# Normal ordering of a three-body operator and the two-body truncation

Relative to one Slater determinant, a three-body operator splits into a number and normal-ordered one-, two- and three-body parts. We derive the four parts, find which matrix elements survive when the last part is dropped, and evaluate the split for a transcorrelated electron gas. Each question marked **Predict** can be answered from what precedes it.

## 1. Premises

**Orbitals.** Take a finite orthonormal set of spin orbitals. The operators $\hat p^\dagger$ and $\hat p$ create and annihilate a fermion in orbital $p$, and

$$\hat p\,\hat q^\dagger+\hat q^\dagger\hat p=\delta_{pq},\qquad \hat p\,\hat q+\hat q\,\hat p=0 .$$

**Reference.** The normalised state $|\Phi\rangle$ is a single determinant of $N$ of these orbitals. The indices $i,j,k$ run over occupied orbitals, $a,b,c$ over empty ones, and $p,q,r,s,t,u$ over all. The occupation $\nu_p$ is 1 for an occupied orbital and 0 for an empty one. Sums are unrestricted unless marked otherwise.

**Operator.** Let $L(1,2,3)$ be symmetric under permutations of the three particles, and let $W$ be its sum over all distinct triples of particles. We do not assume that $L$ is Hermitian. In second quantisation,

$$W=\frac16\sum_{pqrstu}\langle pqr|L|stu\rangle\,\hat p^\dagger\hat q^\dagger\hat r^\dagger\,\hat u\,\hat t\,\hat s ,$$

where the matrix element is taken between simple products of orbitals: particle 1 goes from $s$ to $p$, particle 2 from $t$ to $q$, and particle 3 from $u$ to $r$.

Define the antisymmetrised element by summing over the six permutations $P$ of the ket labels:

$$w^{pqr}_{stu}=\sum_P \operatorname{sgn}(P)\,\langle pqr|L|P(stu)\rangle .$$

It is antisymmetric in its lower indices by construction. Since $L$ is symmetric, permuting the bra labels is equivalent to applying the inverse permutation to the ket labels, so $w$ is antisymmetric in its upper indices too.

> **Predict.** Which prefactor replaces $1/6$ when $W$ is written with $w$?

In each of the six terms of $w$, rename the summation indices to undo $P$. Restoring the order of the annihilators gives a second factor $\operatorname{sgn}(P)$, which cancels the first. The six terms thus contribute equally, and we must divide by 6 once more:

$$W=\frac1{36}\sum_{pqrstu}w^{pqr}_{stu}\,\hat p^\dagger\hat q^\dagger\hat r^\dagger\,\hat u\,\hat t\,\hat s .\tag{1}$$

## 2. Normal order relative to the reference

An empty orbital cannot lose a fermion and an occupied one cannot gain another, so

$$\hat a|\Phi\rangle=0,\qquad \hat i^\dagger|\Phi\rangle=0 .$$

Call $\hat a$ and $\hat i^\dagger$ *quasi-annihilators*. Their adjoints $\hat a^\dagger$ and $\hat i$ are *quasi-creators*: they make a particle and a hole, both counted as quasiparticles, and they give zero when acting to the left on $\langle\Phi|$.

The **normal product** $\{x_1x_2\cdots x_n\}$ is the string rearranged with all quasi-creators on the left, multiplied by the sign of the rearrangement. Two properties follow. Exchanging two operators inside the braces changes the sign. Also, a normal product of one or more operators has zero expectation value in $|\Phi\rangle$, because it has a quasi-annihilator at its right end or a quasi-creator at its left end.

The **contraction** of two operators is $xy-\{xy\}$. If $x$ is a quasi-annihilator and $y$ a quasi-creator, this is their anticommutator; otherwise it is zero. In both cases it is a number, so it equals its own expectation value, which we write $\langle xy\rangle=\langle\Phi|xy|\Phi\rangle$.

> **Predict.** Which contractions can be nonzero within the string in (1)?

The anticommutation rules give

$$\langle\hat p^\dagger\hat q\rangle=\nu_p\delta_{pq},\qquad \langle\hat p\,\hat q^\dagger\rangle=(1-\nu_p)\delta_{pq},\qquad \langle\hat p\,\hat q\rangle=\langle\hat p^\dagger\hat q^\dagger\rangle=0 .$$

In (1) every creator stands to the left of every annihilator, so the second kind does not occur. A nonzero contraction therefore sets an upper index of $w$ equal to a lower one and restricts it to occupied orbitals.

## 3. Wick's theorem

Multiply a normal product on the right by one more operator $y$:

$$\{x_1\cdots x_n\}\,y=\{x_1\cdots x_n\,y\}+\sum_{m=1}^n(-1)^{n-m}\langle x_my\rangle\,\{x_1\cdots x_{m-1}x_{m+1}\cdots x_n\}.$$

To prove this, consider the two kinds of $y$. A quasi-annihilator is already in its place, and all the contractions $\langle x_my\rangle$ vanish. For a quasi-creator, first put the $x_m$ in normal order, which changes both sides by the same sign. Then move $y$ to the left through the quasi-annihilators. It reaches $x_m$ after $n-m$ exchanges, and passing $x_m$ leaves the anticommutator $\langle x_my\rangle$. The quasi-creators among the $x_m$ have zero contraction with $y$, so the sum may include them.

Applying this rule to one factor after another proves **Wick's theorem** by induction: a string equals its normal product plus the normal products with every possible set of contracted pairs. Each term carries the sign of the permutation that brings the partners of each pair together, with their left-to-right order kept.

## 4. Counting the contractions

> **Predict.** In how many ways can one, two and three creator–annihilator pairs be contracted in (1)?

For $m$ pairs, choose $m$ of the three creators, choose $m$ of the three annihilators, and match them in one of $m!$ ways. The number of patterns is

$$\binom3m^2m!=1,\ 9,\ 18,\ 6\qquad\text{for } m=0,1,2,3 .$$

> **Predict.** The patterns carry different signs. Do some of them cancel?

Start with the adjacent pair $\hat r^\dagger\hat u$. No exchange is needed, and its contribution to the sum in (1) is

$$\sum_{pqsti}w^{pqi}_{sti}\,\{\hat p^\dagger\hat q^\dagger\hat t\,\hat s\}.$$

Now contract $\hat q^\dagger$ with $\hat u$. Moving $\hat q^\dagger$ past $\hat r^\dagger$ costs a minus sign:

$$-\sum_{prsti}w^{pir}_{sti}\,\{\hat p^\dagger\hat r^\dagger\hat t\,\hat s\}=+\sum_{prsti}w^{pri}_{sti}\,\{\hat p^\dagger\hat r^\dagger\hat t\,\hat s\}.$$

The antisymmetry of $w$ has removed the sign, and renaming $r$ as $q$ reproduces the first contribution.

The same argument covers every pattern. By permuting the creators among themselves and the annihilators among themselves, bring the contracted pairs to the nested positions: first $\hat r^\dagger\hat u$, then $\hat q^\dagger\hat t$, then $\hat p^\dagger\hat s$. The operators supply the signs of these two permutations, and $w$ supplies the same signs again. The nested pattern has a plus sign, since each pair is adjacent once the pair inside it is removed. All patterns with the same $m$ are therefore equal, and the prefactors are $1/36$, $9/36$, $18/36$ and $6/36$.

## 5. The decomposition

Collecting terms by the number of uncontracted operators gives

$$W=W_0+W_1+W_2+W_3,\tag{2}$$

$$W_0=\frac16\sum_{ijk}w^{ijk}_{ijk},$$

$$W_1=\sum_{pq}f^p_q\,\{\hat p^\dagger\hat q\},\qquad f^p_q=\frac12\sum_{ij}w^{pij}_{qij},$$

$$W_2=\frac14\sum_{pqrs}v^{pq}_{rs}\,\{\hat p^\dagger\hat q^\dagger\hat s\,\hat r\},\qquad v^{pq}_{rs}=\sum_i w^{pqi}_{rsi},$$

$$W_3=\frac1{36}\sum_{pqrstu}w^{pqr}_{stu}\,\{\hat p^\dagger\hat q^\dagger\hat r^\dagger\,\hat u\,\hat t\,\hat s\}.$$

We call $W_3$ the **residual**. Equation (2) is an operator identity under the premises of Section 1, whatever the strength of $L$. The definitions also give two trace relations:

$$\sum_i v^{pi}_{qi}=2f^p_q,\qquad \sum_i f^i_i=3W_0 .\tag{3}$$

> **Predict.** Let orbitals 1, 2 and 3 be occupied and take $W=n_1n_2n_3$, with $n_p=\hat p^\dagger\hat p$. What are the four parts?

Put $d_p=\{\hat p^\dagger\hat p\}=n_p-1$. Then

$$W=1+(d_1+d_2+d_3)+(d_1d_2+d_1d_3+d_2d_3)+d_1d_2d_3 .$$

To compare with (2), note that $w^{123}_{123}=1$. The six orderings of $ijk$ give $W_0=1$. Among these three orbitals, the two orderings of $ij$ give $f^p_p=1$, and the single remaining orbital gives $v^{pq}_{pq}=1$ for $p\ne q$. All the coefficients agree.

## 6. What the residual can couple

Define single, double and triple excitations by

$$|\Phi_i^a\rangle=\hat a^\dagger\hat i\,|\Phi\rangle,\qquad|\Phi_{ij}^{ab}\rangle=\hat a^\dagger\hat b^\dagger\hat j\,\hat i\,|\Phi\rangle,\qquad|\Phi_{ijk}^{abc}\rangle=\hat a^\dagger\hat b^\dagger\hat c^\dagger\hat k\,\hat j\,\hat i\,|\Phi\rangle .$$

A determinant $|\Phi_n\rangle$ of excitation rank $n$ contains $n$ particles and $n$ holes, hence $2n$ quasiparticles. The reference has rank 0.

> **Predict.** How large must $m+n$ be for $\langle\Phi_m|W_3|\Phi_n\rangle$ to be nonzero?

A term of $W_\ell$ contains $2\ell$ operators. Suppose $z$ of them are quasi-creators, standing to the left of $2\ell-z$ quasi-annihilators. Acting to the right, the quasi-annihilators give zero unless $2\ell-z\le2n$. Acting to the left, the quasi-creators give zero unless $z\le2m$. Adding the two inequalities gives $m+n\ge\ell$, so

$$\langle\Phi_m|W_3|\Phi_n\rangle=0\qquad\text{for } m+n\le2 .\tag{4}$$

**The residual has no expectation value in the reference and cannot couple the reference to singles or doubles, in either direction.** Its elements between two singles vanish as well.

For $n=0$ the first inequality forces $z=2\ell$. The term then creates $2\ell$ quasiparticles, so the bra must have rank $\ell$. The $(\ell!)^2$ orderings of its particle and hole labels contribute equally and cancel the prefactor $1$, $1/4$ or $1/36$. Each part of (2) thus connects the reference to one rank:

$$\langle\Phi|W|\Phi\rangle=W_0,\qquad\langle\Phi_i^a|W|\Phi\rangle=f^a_i,$$

$$\langle\Phi_{ij}^{ab}|W|\Phi\rangle=v^{ab}_{ij},\qquad\langle\Phi_{ijk}^{abc}|W|\Phi\rangle=w^{abc}_{ijk}.\tag{5}$$

## 7. The two-body truncation

The **normal-ordered two-body truncation** is defined by dropping the residual:

$$W_{\rm tr}=W_0+W_1+W_2 .$$

By (4), it reproduces every matrix element of $W$ with $m+n\le2$.

> **Predict.** If $W_{\rm tr}$ is rewritten without braces, is its one-body coefficient still $f^p_q$?

Introduce the plain operators

$$U_1=\sum_{pq}f^p_q\,\hat p^\dagger\hat q,\qquad U_2=\frac14\sum_{pqrs}v^{pq}_{rs}\,\hat p^\dagger\hat q^\dagger\hat s\,\hat r .$$

The string in $U_1$ has one contraction. The string in $U_2$ has four equal single contractions and two equal double contractions. Wick's theorem and (3) give

$$U_1=W_1+3W_0,$$

$$U_2=W_2+\sum_{pqi}v^{pi}_{qi}\{\hat p^\dagger\hat q\}+\frac12\sum_{ij}v^{ij}_{ij}=W_2+2W_1+3W_0 .$$

Subtracting, $U_2-U_1=W_1+W_2$, and so

$$W_{\rm tr}=W_0-U_1+U_2 .\tag{6}$$

The one-body coefficient changes sign, because $U_2$ already contains $W_1$ twice.

Equation (6) shows that $W_{\rm tr}$ changes at most two orbitals of a determinant. It therefore loses the coupling $w^{abc}_{ijk}$ of the reference to triples. It also loses the coupling between a double and a single with no label in common. These determinants differ in three orbitals, with $a,b,k$ in the places of $i,j,c$, so

$$\langle\Phi_{ij}^{ab}|W|\Phi_k^c\rangle=\langle\Phi_{ij}^{ab}|W_3|\Phi_k^c\rangle=w^{abk}_{ijc}.$$

Thus (4) does not make $W$ and $W_{\rm tr}$ equal throughout the space of singles and doubles.

## 8. Illustration: the transcorrelated electron gas

### The three-body term

Use Hartree atomic units, with lengths in bohr ($a_0$). Place $N$ electrons in a periodic cube of volume $\Omega=4\pi Nr_s^3/3$. The Hamiltonian $H$ is the kinetic energy $-\frac12\sum_\alpha\nabla_\alpha^2$ plus a multiplicative Coulomb energy. Choose a real, even, smooth, periodic and spin-independent function $J$, and set $\tau=\sum_{\alpha<\beta}J(\mathbf x_\alpha-\mathbf x_\beta)$.

The potential commutes with $e^\tau$. Applying the product rule to the kinetic energy gives the transcorrelated Hamiltonian

$$e^{-\tau}He^{\tau}=H-\sum_\alpha\left[\tfrac12\nabla_\alpha^2\tau+\nabla_\alpha\tau\cdot\nabla_\alpha+\tfrac12|\nabla_\alpha\tau|^2\right].$$

> **Predict.** Which term involves three electrons at once?

It is the square. With $\mathbf D_{\alpha\beta}=(\nabla J)(\mathbf x_\alpha-\mathbf x_\beta)$ we have $\nabla_\alpha\tau=\sum_{\beta\ne\alpha}\mathbf D_{\alpha\beta}$. Each cross product with two different partners appears twice in the square, which cancels the $1/2$:

$$L(1,2,3)=-\mathbf D_{12}\cdot\mathbf D_{13}-\mathbf D_{21}\cdot\mathbf D_{23}-\mathbf D_{31}\cdot\mathbf D_{32}.$$

Write $J(\mathbf x)=\Omega^{-1}\sum_{\mathbf Q}\tilde J(Q)\,e^{i\mathbf Q\cdot\mathbf x}$, with $\tilde J$ depending on $Q=|\mathbf Q|$, and define

$$\mathbf g(\mathbf Q)=\mathbf Q\,\tilde J(Q)/\Omega .$$

This function is odd, and $\mathbf g(\mathbf 0)=\mathbf 0$. Each gradient brings down the imaginary unit, so

$$-\mathbf D_{12}\cdot\mathbf D_{13}=\sum_{\mathbf Q,\mathbf Q'}\mathbf g(\mathbf Q)\cdot\mathbf g(\mathbf Q')\,e^{i(\mathbf Q+\mathbf Q')\cdot\mathbf x_1}e^{-i\mathbf Q\cdot\mathbf x_2}e^{-i\mathbf Q'\cdot\mathbf x_3}.$$

Take plane-wave orbitals with wave vectors $\mathbf K_p$, and let $\mathbf Q_1=\mathbf K_p-\mathbf K_s$, $\mathbf Q_2=\mathbf K_q-\mathbf K_t$ and $\mathbf Q_3=\mathbf K_r-\mathbf K_u$ be the transfers. The element $\langle pqr|L|stu\rangle$ vanishes unless each electron keeps its spin and the transfers sum to zero. In that case it equals

$$T(\mathbf Q_1,\mathbf Q_2,\mathbf Q_3)=\mathbf g(\mathbf Q_1)\cdot\mathbf g(\mathbf Q_2)+\mathbf g(\mathbf Q_2)\cdot\mathbf g(\mathbf Q_3)+\mathbf g(\mathbf Q_3)\cdot\mathbf g(\mathbf Q_1).$$

In particular, $T(\mathbf Q,-\mathbf Q,\mathbf 0)=-|\mathbf g(\mathbf Q)|^2$.

### The contracted parts

Let the reference fill a set $\mathcal F$ of $N/2$ wave vectors with both spins, and let $\mathcal F$ be symmetric under inversion. With all sums over $\mathcal F$, define

$$A(\mathbf K)=\sum_{\mathbf K'}|\mathbf g(\mathbf K-\mathbf K')|^2,\qquad\mathbf G(\mathbf K)=\sum_{\mathbf K'}\mathbf g(\mathbf K-\mathbf K'),$$

$$B(\mathbf K)=\sum_{\mathbf K'}\mathbf g(\mathbf K-\mathbf K')\cdot\mathbf G(\mathbf K'),\qquad S_1=\sum_{\mathbf K}A(\mathbf K),\qquad S_2=\sum_{\mathbf K}|\mathbf G(\mathbf K)|^2 .$$

> **Predict.** Which of the six permutations in $w^{ijk}_{ijk}$ contribute to $W_0$?

The identity has zero transfers and gives nothing. Each of the three transpositions has sign $-1$ and $T=-|\mathbf g|^2$. The exchanged pair has two choices of common spin and the spectator has $N$ choices of orbital, so each transposition gives $2NS_1$. Each of the two cyclic permutations has sign $+1$ and requires three equal spins, again with two choices. Each of its three dot products sums to $-S_2$, so it gives $-6S_2$. Dividing the total by 6,

$$W_0=NS_1-2S_2 .\tag{7}$$

Conservation of momentum and spin makes $f$ diagonal, so by (5) $W$ does not couple this reference to singles. For an orbital $p$ with wave vector $\mathbf K$, sum $w^{pij}_{pij}$ over $i$ and $j$. Exchanging $i$ with $j$ gives $2S_1$. Exchanging $p$ with $i$ or with $j$ gives $NA(\mathbf K)$ each. Each cycle gives $2B(\mathbf K)-|\mathbf G(\mathbf K)|^2$. Halving the total,

$$f(\mathbf K)=S_1+NA(\mathbf K)+2B(\mathbf K)-|\mathbf G(\mathbf K)|^2 .\tag{8}$$

For a double excitation, take $i=(\mathbf 0,\uparrow)$ and $j=(\mathbf 0,\downarrow)$ to the empty orbitals $a=(\mathbf Q,\uparrow)$ and $b=(-\mathbf Q,\downarrow)$. Spin conservation leaves three permutations in $v^{ab}_{ij}=\sum_k w^{abk}_{ijk}$. The identity gives $-N|\mathbf g(\mathbf Q)|^2$. Exchanging $k$ with $i$ gives $-\sum_{\mathbf K}T(\mathbf Q-\mathbf K,-\mathbf Q,\mathbf K)$, and exchanging $k$ with $j$ gives the same by inversion symmetry. Since $\sum_{\mathbf K}\mathbf g(\mathbf K)=\mathbf 0$,

$$v^{ab}_{ij}=-N|\mathbf g(\mathbf Q)|^2+2\,\mathbf g(\mathbf Q)\cdot\mathbf G(\mathbf Q)-2\sum_{\mathbf K\in\mathcal F}\mathbf g(\mathbf K)\cdot\mathbf g(\mathbf Q-\mathbf K).\tag{9}$$

### Numbers

Take $r_s$ = 2 and $N$ = 14. The cube has side 7.77 $a_0$, and the unit of wave vector is $k_0=2\pi/\Omega^{1/3}$ = 0.809 $a_0^{-1}$. In this unit, $\mathcal F$ consists of the origin and the six vectors $(\pm1,0,0)$, $(0,\pm1,0)$, $(0,0,\pm1)$.

Assume the model correlator

$$\tilde J(Q)=-\frac{4\pi}{Q^2(Q^2+\kappa^2)}\quad(Q\neq0),\qquad\tilde J(0)=0,$$

with an assumed $\kappa$ = 1 $a_0^{-1}$. Cut off its Fourier series at any finite $Q$ above the transfers used below, and let the basis contain all the orbitals named. The values that follow belong to this model.

For a transfer $k_0\mathbf n$ with integer vector $\mathbf n$ and $|\mathbf n|^2=n$, we have $\mathbf g=\lambda_n\mathbf n$, where $\lambda_n=k_0\tilde J(\sqrt n\,k_0)/\Omega$.

| $n$ | 1 | 2 | 3 | 4 | 5 |
|---|---|---|---|---|---|
| $\lambda_n$ in $a_0^{-1}$ | −0.0200 | −0.00718 | −0.00373 | −0.00229 | −0.00155 |

The set $\mathcal F$ contains 12 ordered pairs with $n=1$, 24 with $n=2$ and 6 with $n=4$. The vector $\mathbf G$ vanishes at the origin. At each of the other six points it is $\eta=\lambda_1+4\lambda_2+2\lambda_4$ times the unit vector of that point. Hence

$$S_1=12\lambda_1^2+48\lambda_2^2+24\lambda_4^2,\qquad S_2=6\eta^2 ,$$

and (8) becomes, at the origin and on the outer shell,

$$f_0=S_1+6N\lambda_1^2-12\lambda_1\eta,$$

$$f_1=S_1+N(\lambda_1^2+8\lambda_2^2+4\lambda_4^2)-2(4\lambda_2+2\lambda_4)\eta-\eta^2 .$$

For the double excitation choose $\mathbf Q=k_0(1,1,0)$. Then $\mathbf G(\mathbf Q)=(\lambda_1+\lambda_2+2\lambda_3+3\lambda_5)(1,1,0)$, and the last sum in (9) is $-2\lambda_1(\lambda_3+2\lambda_5)$, so

$$v^{ab}_{ij}=-2N\lambda_2^2+4\lambda_2(\lambda_1+\lambda_2+2\lambda_3+3\lambda_5)+4\lambda_1(\lambda_3+2\lambda_5).$$

For a triple excitation keep $i$ and $j$, add $k=((0,1,0),\uparrow)$, and now take $a=((1,1,0),\uparrow)$, $b=((0,-1,1),\downarrow)$ and $c=((-1,1,-1),\uparrow)$. Spin conservation leaves the identity, with $T=-3\lambda_2^2$, and the exchange of $i$ with $k$, with $T=-2\lambda_2\lambda_3-\lambda_1\lambda_3$. Their difference is

$$w^{abc}_{ijk}=-3\lambda_2^2+2\lambda_2\lambda_3+\lambda_1\lambda_3 .$$

> **Predict.** Which of the reference expectation value, the coupling to the double and the coupling to the triple changes when $W$ is replaced by $W_{\rm tr}$?

| Matrix element | Part responsible | With $W$ | With $W_{\rm tr}$ |
|---|---|---|---|
| Reference with itself | $W_0$ | 1.90 eV | 1.90 eV |
| Reference to the double | $W_2$ | 6.36 meV | 6.36 meV |
| Reference to the triple | $W_3$ | −0.717 meV | 0 |

The constant $W_0$ amounts to 135 meV per electron. The one-body coefficients are $f_0$ = 0.770 eV and $f_1$ = 0.346 eV. Their sum over the occupied spin orbitals is $2f_0+12f_1$ = 5.69 eV, which equals $3W_0$, as (3) requires. The truncation keeps these contracted terms and the coupling to the double, and it removes the coupling to the triple.

All three matrix elements of $W$ level off at small $r_s$ and fall as $r_s^{-4}$ at large $r_s$ when their magnitudes are plotted at fixed $N$ = 14 and $\kappa$ = 1 $a_0^{-1}$. The two regimes meet around $k_0=\kappa$, marked at $r_s$ = 1.62, because each element is quadratic in the $\lambda_n$, which tend to constants for $k_0\gg\kappa$ and scale as $r_s^{-2}$ for $k_0\ll\kappa$. The coupling to the chosen triple, which the truncation removes, stays the smallest of the three over the whole range.

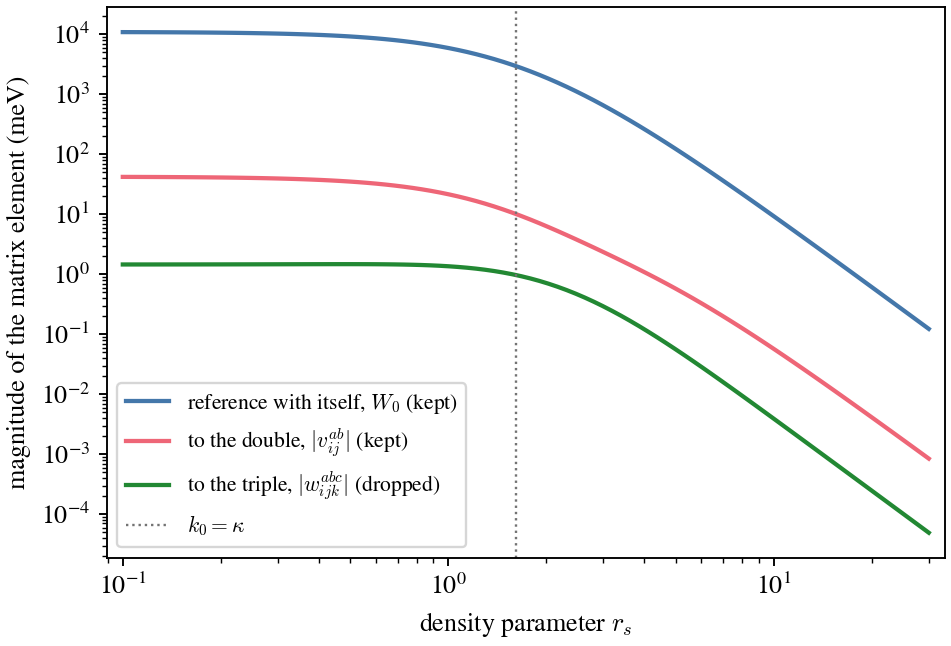

